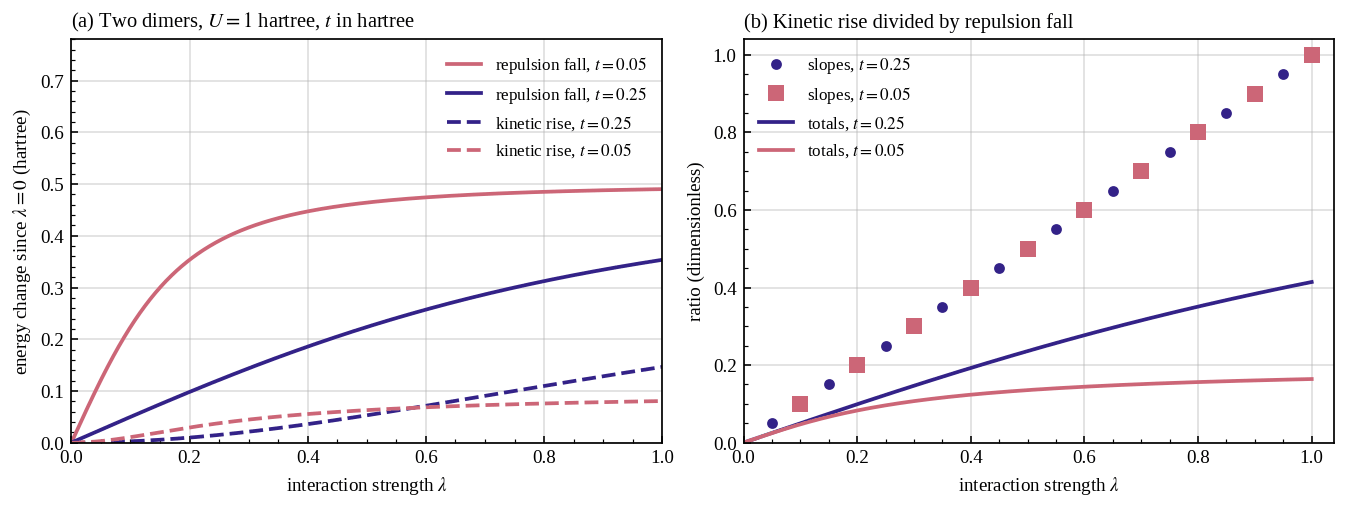

The system is a two-site model of an electron-pair bond, solved exactly. Two electrons of opposite spin hop between equal sites with amplitude $t$, and repel with energy $\lambda U$ when they share a site. Let $T$ be the kinetic (hopping) energy and $V$ the repulsion energy at full strength, before multiplication by $\lambda$.

**One condition.** At each $\lambda$ the ground state minimises $T+\lambda V$. At a minimum, a small change of state leaves this sum unchanged to first order, so

$$dT=\lambda\,(-dV).$$

Each bit of repulsion shed costs kinetic energy at a price $\lambda$. The hopping $t$ doesn't enter this price, which is why circles and squares in panel (b) share one diagonal.

**From price to bill.** The kinetic curve can therefore be predicted from the repulsion curve. In panel (a), follow the solid blue line from $\lambda=0.6$ to $1$: it climbs from about 0.26 to 0.35 hartree. At an average price near 0.8, that should cost $0.8\times0.09\approx0.07$ hartree. Compare this with the climb of the dashed blue line over the same interval.

**From bill to average.** Adding up all the payments and dividing by the total fall gives the solid curves in panel (b). Each is the average price paid so far, that is, the mean interaction strength at which the repulsion fell. While the fall is steady, this mean is $\lambda/2$, so both curves leave the origin with half the slope of the markers.

They separate because the repulsion falls at different stages. For $t=0.05$, weak hopping offers little resistance to the electrons avoiding each other, and the solid salmon line in panel (a) does most of its climbing before $\lambda=0.2$, at low prices. For $t=0.25$, much of the fall comes later and costs more. This also explains why the dashed curves cross, although the salmon system sheds more repulsion throughout.

The right-hand end of each solid curve in panel (b) thus dates the fall: it gives the mean $\lambda$ at which the electrons' avoidance was bought.